\section*{Terminal current during switching: a weighted integral and its limits}

\subsection*{1. The current that is conserved}

During switching the conduction current density $\mathbf J_c$ feeds a changing charge density $\rho$. Charge conservation and Gauss's law read
\begin{equation}
\nabla\cdot\mathbf J_c=-\partial_t\rho,\qquad \nabla\cdot(\varepsilon\mathbf E)=\rho .
\end{equation}
Fixed polarisation charge drops out of the time derivative.

\textbf{Predict:} which current density has zero divergence?

Differentiate Gauss's law in time and add:
\begin{equation}
\mathbf J=\mathbf J_c+\partial_t(\varepsilon\mathbf E),\qquad \nabla\cdot\mathbf J=0 .
\end{equation}
Let the normal component of this total $\mathbf J$ vanish on insulating boundaries. Choose a continuous, piecewise smooth $w$ with $w=1$ on contact $k$ and $w=0$ on every other contact. With the normal $\mathbf n$ pointing outward, the current leaving through contact $k$ is
\begin{equation}
I_k=\oint w\,\mathbf J\cdot\mathbf n\,dS=\int\nabla\cdot(w\mathbf J)\,dV=\int\mathbf J\cdot\nabla w\,dV .
\end{equation}

On a mesh, let $F_{ij}=-F_{ji}$ be the total current from box $i$ to box $j$, with displacement current differenced in time exactly as in the charge balance. Count each edge once. Then
\begin{equation}
\sum_{\rm edges}F_{ij}(w_j-w_i)=-\sum_i w_i\sum_jF_{ij}.
\end{equation}
If $\sum_jF_{ij}=0$ at each node off the contacts, the right side is $-\sum_{i\in k}\sum_jF_{ij}=I_k$.

\textbf{Predict:} what does an unfinished solver iteration do?

Let $R_i=\sum_jF_{ij}$ remain at the non-contact nodes, and keep $I_k$ for the sum over contact boxes. The weighted result becomes
\begin{equation}
I_w=I_k-\sum_{i\notin{\rm contacts}}w_iR_i .
\end{equation}
On a chain where $w$ falls linearly from 1 to 0 over $m$ edges, equal residuals $R$ give $I_w-I_k=-(m-1)R/2$. At $m=1$ the weighted and contact sums agree; for large $m$ the difference grows as $-mR/2$.

\subsection*{2. A switching model and its dimensionless groups}

Consider a model GaN buffer between the drain, at $x=0$, and a substrate contact, at $x=L$, with the $c$ axis along $x$. The part $0<x<L-d$ has constant conductivity $\sigma$; the remaining thickness $d$ is depleted and carries displacement current alone. The permittivity $\varepsilon$ is constant and the side faces are insulating. The drain voltage relative to the substrate rises by $\beta t$. Let $E_c$ and $E_d$ be the fields added by this ramp in the conducting and depleted parts, both zero at $t=0$.

The seven quantities $J,\varepsilon,\sigma,L,d,\beta,t$ involve four independent dimensions: length, time, voltage and current. Three groups remain:
\begin{equation}
j=\frac{JL}{\varepsilon\beta},\qquad s=\frac{t}{\tau},\qquad f=\frac dL,\qquad \tau=\frac{\varepsilon}{\sigma}.
\end{equation}

\textbf{Predict:} which weight brings in the known terminal voltage?

Take $w=x/L$. Since $(L-d)E_c+dE_d=\beta t$, the weighted integral per area is
\begin{equation}
J=\frac{\varepsilon\beta}{L}+(1-f)\sigma E_c .
\end{equation}
In the conducting part $J=\sigma E_c+\varepsilon\dot E_c$. Eliminating $J$ and setting $e=E_cL/(\beta\tau)$ gives
\begin{equation}
\frac{de}{ds}=1-fe,\qquad e=\frac{1-e^{-fs}}f,
\end{equation}
where $e^{-fs}$ denotes the exponential function. Hence
\begin{equation}
j(s,f)=1+\frac{1-f}{f}\left(1-e^{-fs}\right).
\end{equation}

\subsection*{3. Small and large regimes}

\textbf{Predict:} does the early current depend on the conductivity?

Expansion at fixed $0<f<1$ gives
\begin{align}
s\to0:&\quad j=1+(1-f)s-\tfrac12f(1-f)s^2+\cdots,\\
s\to\infty:&\quad j=\frac1f-\frac{1-f}{f}e^{-fs}.
\end{align}
The leading early current is $\varepsilon\beta/L$, without $\sigma$. The late current is $\varepsilon\beta/d$: the conducting part has ceased to take up additional voltage. The early tangent $1+(1-f)s$ meets the plateau $1/f$ at
\begin{equation}
s_*=\frac1f,\qquad t_*=\frac{\varepsilon L}{\sigma d}.
\end{equation}

Now hold $s$ fixed and vary the depleted fraction:
\begin{align}
f\to0:&\quad j=1+s-f\left(s+\tfrac12s^2\right)+\cdots,\\
f\to1:&\quad j=1+(1-f)(1-e^{-s})+\cdots.
\end{align}
For $f\to0$ displacement and conduction contribute equally at $s=1$. When $f\ll1$, the window $1\ll s\ll1/f$ therefore has $j\simeq s$, or $J\simeq\sigma\beta t/L$.

The full current $j(s,f)$ is compared with its early tangent $1+(1-f)s$ and its late plateau $1/f$, at fixed $f=$ 0.01. It starts flat near $j=1$, then rises almost in proportion to $s$ along the tangent, and finally settles on the plateau. At the crossing $s_*=1/f$ of the two limits it has reached only $j=$ 63.6, so the change of regime is gradual.

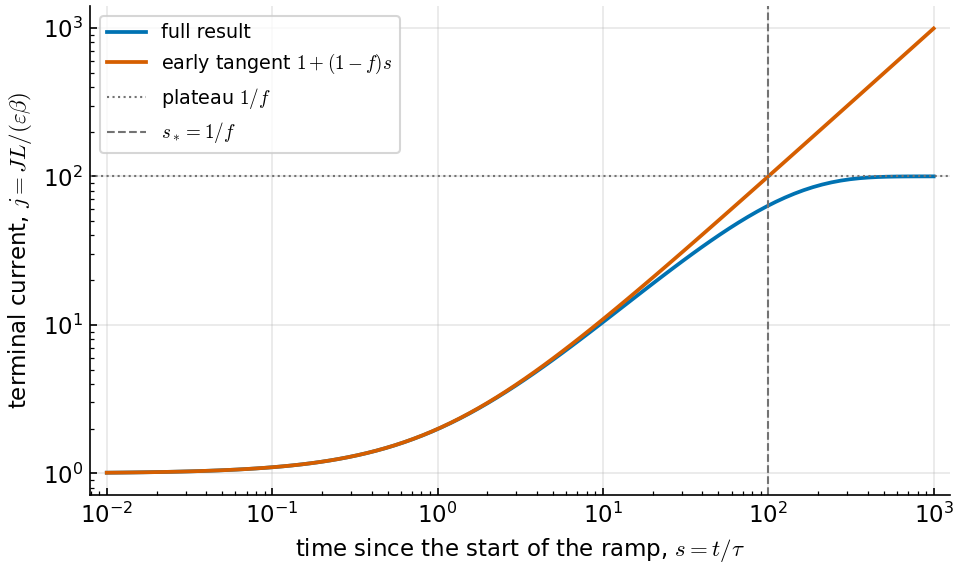

\subsection*{4. The cost of leaving out displacement current}

Let $q$ be the rise of $w$ across the conducting part.

\textbf{Predict:} is the integral of $\mathbf J_c\cdot\nabla w$ independent of $q$?

Its ratio to the true terminal current is
\begin{equation}
Q=q\,\frac ej=q\,\frac{1-e^{-fs}}{1-(1-f)e^{-fs}} .
\end{equation}
The limits are
\begin{align}
s\to0:&\quad Q=q\left[s-(1-\tfrac12f)s^2+\cdots\right],\\
s\to\infty:&\quad Q=q\left[1-fe^{-fs}+\cdots\right].
\end{align}
The result depends on the chosen weight even at late times. Restoring displacement current removes that dependence.

\subsection*{5. Time-step error}

Use backward Euler with step $\Delta t=h\tau$. The update is $e_n=(e_{n-1}+h)/(1+fh)$, so at $s=nh$
\begin{equation}
j_h=1+\frac{1-f}{f}\left[1-(1+fh)^{-s/h}\right].
\end{equation}

\textbf{Predict:} is this current too large or too small?

Expanding the logarithm of the power gives, for $h\to0$ at fixed $s$,
\begin{equation}
j_h-j=-\tfrac12f(1-f)sh\,e^{-fs}+O(h^2).
\end{equation}
The leading error is negative. In the opposite regime a single step covers the ramp, $h=s$:
\begin{equation}
j_h=1+\frac{(1-f)s}{1+fs}=\frac1f-\frac{1-f}{f^2s}+\cdots\quad(s\to\infty).
\end{equation}
The approach to the plateau is algebraic instead of exponential. The time-step crossover is $fh=1$, where the two terms in the update's denominator are equal. Each discrete current still satisfies the edge identity, so changing $w$ cannot reveal this error.

\subsection*{6. Numbers for the GaN model}

The relative permittivity along $c$ is 10.4 (compiled value, Ioffe Institute, 300 K). Assumed model parameters are $L=$ 5 µm, $d=$ 1 µm, area 0.1 mm$^2$, and a voltage rise of 100 V in 20 ns. Three assumed conductivities give, at the end of the ramp:

\begin{center}
\begin{tabular}{lllll}
$\sigma$ (S/m) & $\tau$ (ns) & $fs$ & $j$ & $I_k$ (mA)\\ \hline
1 & 0.0921 & 43.4 & 5 & 46.0\\
0.01 & 9.21 & 0.434 & 2.41 & 22.2\\
0.0001 & 921 & 0.00434 & 1.02 & 9.37
\end{tabular}
\end{center}

The first row lies beyond the crossover $fs=1$; the other two lie before it.

\textbf{Predict:} in the middle row, what would conduction current alone report?

With $w$ rising entirely in the conducting part, $q=1$, it reports 16.2 mA. With the linear weight, $q=1-f$, it reports 13.0 mA. With $w$ rising entirely in the depleted part, $q=0$, it reports zero. The total-current integral gives 22.2 mA for all three weights.

For the same row, 10 equal backward-Euler steps give 22.0 mA, an underestimate of 0.991 \%; the leading error formula predicts 1.01 \%. A single step gives 20.4 mA.